Young's modulus of silicon along any direction, and its constancy in the (111) plane

1. Premises and conventions

P1. Linear elasticity: small strains, strain proportional to stress, uniform crystal, constant temperature.
P2. Silicon has the cubic point group m3m. Axes 1, 2, 3 lie along the cube edges.
P3. Tensile stress and extension are positive. The strain tensor ε_ij carries half the engineering shear: γ₂₃ = 2ε₂₃.
P4. Young's modulus E along a unit vector a is defined by a uniaxial stress σ along a, all other stress components in a frame containing a being zero:
E = σ / (extension along a).
P5. a = (a₁, a₂, a₃) = (l, m, n), with l² + m² + n² = 1.

Sums Σ run over k = 1, 2, 3 throughout.

2. Hooke's law for a cubic crystal

General form: ε_ij = S_ijpq σ_pq, summed over p and q.

A mirror normal to a cube edge reverses one coordinate. A coefficient in which that index occurs an odd number of times changes sign, yet symmetry demands that it stay the same, so it vanishes. What remains are coefficients of the types S₁₁₁₁, S₁₁₂₂ and S₂₃₂₃. The symmetry operations that permute the cube edges make all coefficients of one type equal. Three constants are left:

s₁₁ = S₁₁₁₁, s₁₂ = S₁₁₂₂, s₄₄ = 4S₂₃₂₃.

Hence

ε₁₁ = s₁₁σ₁₁ + s₁₂(σ₂₂ + σ₃₃), and cyclic,
2ε₂₃ = s₄₄σ₂₃, and cyclic.

The factor 4 in s₄₄ has two sources: σ₂₃ and σ₃₂ both contribute to ε₂₃, and the engineering shear is twice ε₂₃.

3. Compliances from stiffnesses

The inverse law reads

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃), and cyclic,
σ₂₃ = 2C₄₄ε₂₃, and cyclic.

Add the three normal equations:

σ₁₁ + σ₂₂ + σ₃₃ = (C₁₁ + 2C₁₂)(ε₁₁ + ε₂₂ + ε₃₃).

Write the first equation as σ₁₁ = (C₁₁ − C₁₂)ε₁₁ + C₁₂(ε₁₁ + ε₂₂ + ε₃₃), insert the sum and solve:

ε₁₁ = [σ₁₁ − C₁₂(σ₁₁ + σ₂₂ + σ₃₃)/(C₁₁ + 2C₁₂)] / (C₁₁ − C₁₂).

Read off the coefficients, with D = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂):

s₁₁ = (C₁₁ + C₁₂)/D
s₁₂ = −C₁₂/D
s₄₄ = 1/C₄₄.

4. Strain under uniaxial stress

The stress of P4 has components σ_ij = σ a_i a_j. Insert it in Hooke's law.

Normal strain, using a₂² + a₃² = 1 − a₁²:

ε₁₁ = σ[s₁₁a₁² + s₁₂(1 − a₁²)] = σ[s₁₂ + (s₁₁ − s₁₂)a₁²].

Shear strain:

ε₂₃ = ½ s₄₄ σ a₂a₃.

Define the strain per unit stress, η_ij = ε_ij/σ, and the anisotropy constant

J = s₁₁ − s₁₂ − s₄₄/2.

Both kinds of component then fit one formula:

η_ij = s₁₂δ_ij + ½ s₄₄ a_i a_j + J a_i² δ_ij (no sum over i).

For i = j = 1 the coefficient of a₁² is ½s₄₄ + J = s₁₁ − s₁₂, as required. For i ≠ j the middle term alone survives, as required.

5. Modulus along an arbitrary direction

The extension along a is Σ_ij a_i a_j ε_ij. Divide by σ:

1/E = s₁₂ + ½s₄₄ + J Σa_k⁴.

Define Q = l²m² + m²n² + n²l². Squaring l² + m² + n² = 1 gives

Σa_k⁴ = 1 − 2Q.

Since s₁₂ + ½s₄₄ + J = s₁₁,

1/E = s₁₁ − 2(s₁₁ − s₁₂ − s₄₄/2)(l²m² + m²n² + n²l²). (A)

Direction enters through Q alone. If J = 0, E is the same in all directions.

6. Directions lying in (111)

The plane normal is c = (1, 1, 1)/√3. A direction lies in the plane when a·c = 0:

l + m + n = 0.

Step 1. Square this and use l² + m² + n² = 1:

0 = 1 + 2(lm + mn + nl), so lm + mn + nl = −1/2.

Step 2. Square again:

1/4 = Q + 2lmn(l + m + n).

The cross terms come from products such as (lm)(mn) = lmn·m. The bracket is zero, so

Q = 1/4 for every direction in (111).

Step 3. Insert Q = 1/4 in (A):

1/E = s₁₁ − ½(s₁₁ − s₁₂ − s₄₄/2) = ½s₁₁ + ½s₁₂ + ¼s₄₄.

Therefore

E₁₁₁ = 4/(2s₁₁ + 2s₁₂ + s₄₄). (B)

Here E₁₁₁ denotes the modulus within the (111) plane, not the modulus along the normal [111]. Along the normal, l² = m² = n² = 1/3 and Q = 1/3, so for J ≠ 0 that modulus differs from (B).

In stiffnesses, s₁₁ + s₁₂ = C₁₁/D, and (B) becomes

E₁₁₁ = 4C₄₄D/(2C₁₁C₄₄ + D).

Q contains squares of the direction cosines. Reversing the sign of any cosine leaves it unchanged, so (B) holds in all planes of the family {111}.

7. No other plane has this property when J ≠ 0

Take any plane with unit normal c and two orthonormal vectors e, f in it. A direction at azimuth φ is

a = e cos φ + f sin φ.

For each cube axis k define the complex number Z_k = (e_k + i f_k)², where i² = −1. Its modulus is

r_k² = e_k² + f_k² = 1 − c_k²,

because e, f, c form an orthonormal set. With this notation

a_k² = ½[r_k² + Re(Z_k e^(−2iφ))],

where the e raised to a power is the base of the exponential. Square, using (Re w)² = ½(|w|² + Re w²), and sum:

Σa_k⁴ = (3/8)Σr_k⁴ + ½Re[e^(−2iφ) Σr_k²Z_k] + (1/8)Re[e^(−4iφ) ΣZ_k²].

By section 5, for J ≠ 0, E is constant in the plane if and only if this sum is constant in φ. Its harmonics in 2φ and 4φ must then vanish separately. The second condition is

ΣZ_k² = 0.

Orthonormality of e and f gives, for any plane,

ΣZ_k = |e|² − |f|² + 2i e·f = 0.

These two sums fix the pair products:

Z₁Z₂ + Z₂Z₃ + Z₃Z₁ = ½[(ΣZ_k)² − ΣZ_k²] = 0.

The cubic with roots Z₁, Z₂, Z₃ is therefore X³ − Z₁Z₂Z₃. All three roots have the same cube, hence the same modulus. The moduli add up to

Σr_k² = 3 − Σc_k² = 2,

so each r_k² = 2/3 and each c_k² = 1/3. The plane belongs to {111}. Section 6 supplies the converse. For J ≠ 0, constancy of E within a plane is thus equivalent to the plane being a {111} plane.

8. The remaining strains of a beam cut from a (111) wafer

Beam axes: x along a, y along b in the wafer plane, z along the wafer normal c. Measure φ from [1 −1 0] towards [1 1 −2]:

a = (1, −1, 0) cos φ/√2 + (1, 1, −2) sin φ/√6
b = da/dφ
c = a × b = (1, 1, 1)/√3.

Project η from section 4 on these axes. The vectors are orthonormal, so the terms in s₁₂ and s₄₄ contribute to few components.

In-plane shear:
η_xy = J Σa_k³b_k = (J/4) d(Σa_k⁴)/dφ = 0,
since Σa_k⁴ = 1 − 2Q = 1/2 at every φ.

Transverse strain in the plane:
η_yy = s₁₂ + J Σa_k²b_k².
From a_k² + b_k² + c_k² = 1 follows b_k² = 2/3 − a_k², and the sum is 2/3 − 1/2 = 1/6. Hence η_yy = s₁₂ + J/6.

Strain along the normal:
η_zz = s₁₂ + (J/3)Σa_k² = s₁₂ + J/3.

Shear out of the plane:
η_xz = (J/√3)Σa_k³. For l + m + n = 0, Σa_k³ = 3lmn, and the stated a gives lmn = sin 3φ/(3√6). Hence η_xz = J sin 3φ/(3√2).
η_yz = (J/√3)Σa_k²b_k = (J/(3√3)) d(Σa_k³)/dφ = J cos 3φ/(3√2).

Extension along x:
η_xx = 1/E₁₁₁.

The in-plane components η_xx, η_yy, η_xy do not depend on azimuth. The in-plane Poisson ratio is therefore also constant:

ν = −η_yy/η_xx = −E₁₁₁(s₁₂ + J/6).

For J ≠ 0 the two out-of-plane shears do depend on azimuth, with threefold period. The isotropy concerns the in-plane response to in-plane uniaxial stress.

9. Pure bending of the beam

Premises: straight beam of length L, width W and thickness t; rectangular section centred on y = z = 0; side faces free of traction; no body force. The end faces carry tractions that vary linearly with z and have resultant moment M. Positive M compresses the side z > 0.

Try the stress

σ_xx = −Mz/I, all other components zero, I = ∫z² dy dz = Wt³/12.

Equilibrium holds because σ_xx does not vary with x. The side faces are free because their normals have no x component. The net end force vanishes because ∫z dy dz = 0. The moment −∫zσ_xx dy dz equals M, and the moment about z vanishes because ∫yz dy dz = 0.

The stress is uniaxial along a at each point, so ε_ij = −(M/I) z η_ij. With g = M/I these strains follow from the displacements

u = −g(η_xx xz + η_xy yz + η_xz z²)
v = −g(η_xy xz + η_yy yz + η_yz z²)
w = g(½η_xx x² + η_xy xy + ½η_yy y² − ½η_zz z²).

Check of one shear: ½(∂u/∂z + ∂w/∂x) = −gη_xz z, because the terms in x and y cancel. The other components follow in the same way. The displacement and the rotation vanish at the origin, which fixes the rigid motion. All equations and boundary conditions are met, and the linear traction problem has a unique solution up to rigid motion.

On the mid-plane z = 0, with η_xy = 0:

w = (M/I)[x²/(2E₁₁₁) + ½(s₁₂ + J/6)y²].

Three consequences:
– The curvature along the beam is κ = M/(E₁₁₁I) at any azimuth.
– The term in xy, which would be a twist, is absent at any azimuth.
– The out-of-plane shears enter u and v through z² and leave the shape of the mid-plane unchanged.

The stress at the faces z = ±t/2 has magnitude σ_f = Mt/(2I). Eliminate M:

κ = 2σ_f/(E₁₁₁t).

With one end of the axis held at the origin without slope, the other end deflects by

w_L = ½κL² = σ_f L²/(E₁₁₁t). (C)

10. Numerical illustration: a silicon beam in a (111) wafer

Compiled stiffnesses of silicon (Oses 2018, temperature not stated):
C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa, C₄₄ = 79.51 GPa.

Compliances by section 3:
s₁₁ = 0.007691 GPa⁻¹
s₁₂ = −0.002142 GPa⁻¹
s₄₄ = 0.01258 GPa⁻¹
J = 0.003544 GPa⁻¹.

Given beam: azimuth φ = 20° from [1 −1 0], length L = 2 mm, thickness t = 0.02 mm, bent by end moments to a face stress σ_f = 20 MPa.

Direction cosines:
l = 0.8041, m = −0.5248, n = −0.2793.

They give Q = 0.2500, and (A) yields E = 169.0 GPa. Formula (B), which contains no azimuth, yields E₁₁₁ = 169.0 GPa. The in-plane Poisson ratio is ν = 0.262.

Bending by section 9:
radius of curvature 1/κ = 84.5 mm
end slope κL = 0.0237
end deflection w_L = 0.0237 mm.

Turning the beam to another azimuth in the (111) wafer changes none of these results.

For contrast, let the same beam lie in a (001) wafer at angle ψ from [100]. Then n = 0 and Q = cos²ψ sin²ψ = ¼ sin² 2ψ. Since J is positive here, (A) makes E rise from 1/s₁₁ = 130.0 GPa along [100] to E₁₁₁ along [110]. At equal face stress the [100] beam has 1.30 times the end deflection of the (111) beam: its axis deflection also follows (C), with 1/s₁₁ in place of E₁₁₁, because section 9 obtains the axis curvature from η_xx for any orientation.

The plot below shows E from (A) against the angle in the wafer plane, with the silicon stiffnesses above held fixed; the angle is φ from [1 −1 0] in the (111) wafer and ψ from [100] in the (001) wafer. The (111) curve is flat at 169.0 GPa, while the (001) curve rises from 130.0 GPa along [100], touches the flat line along [110] and falls back.

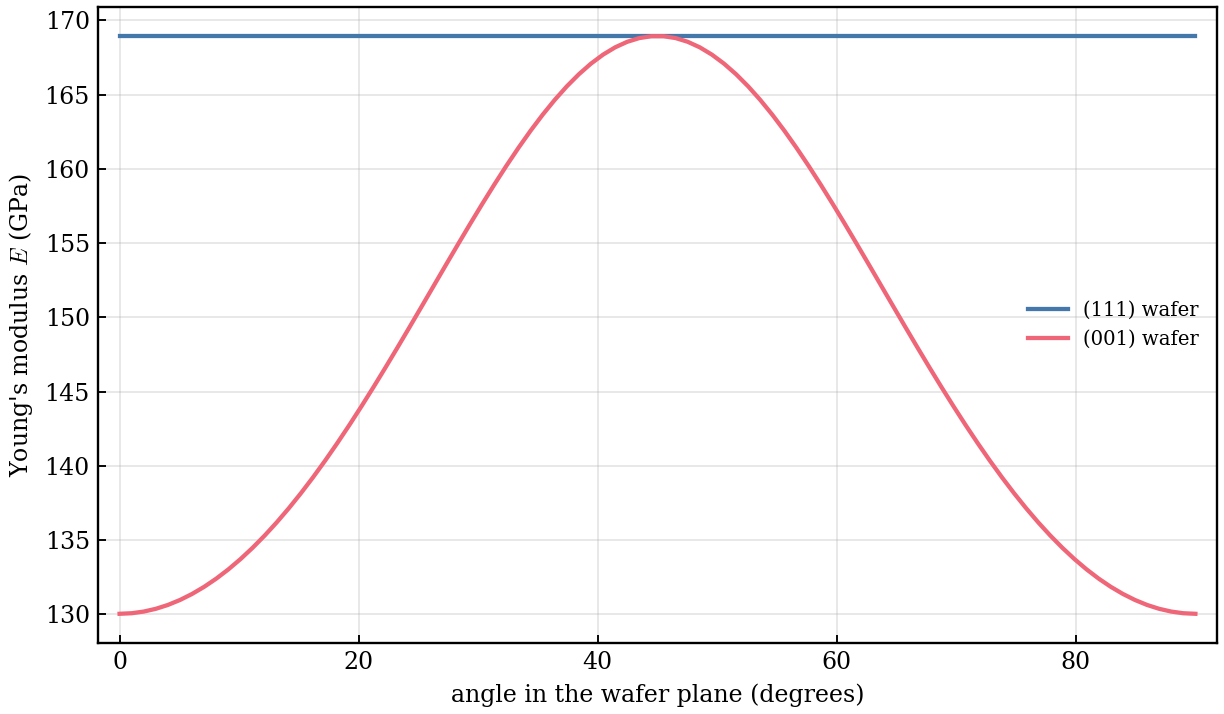

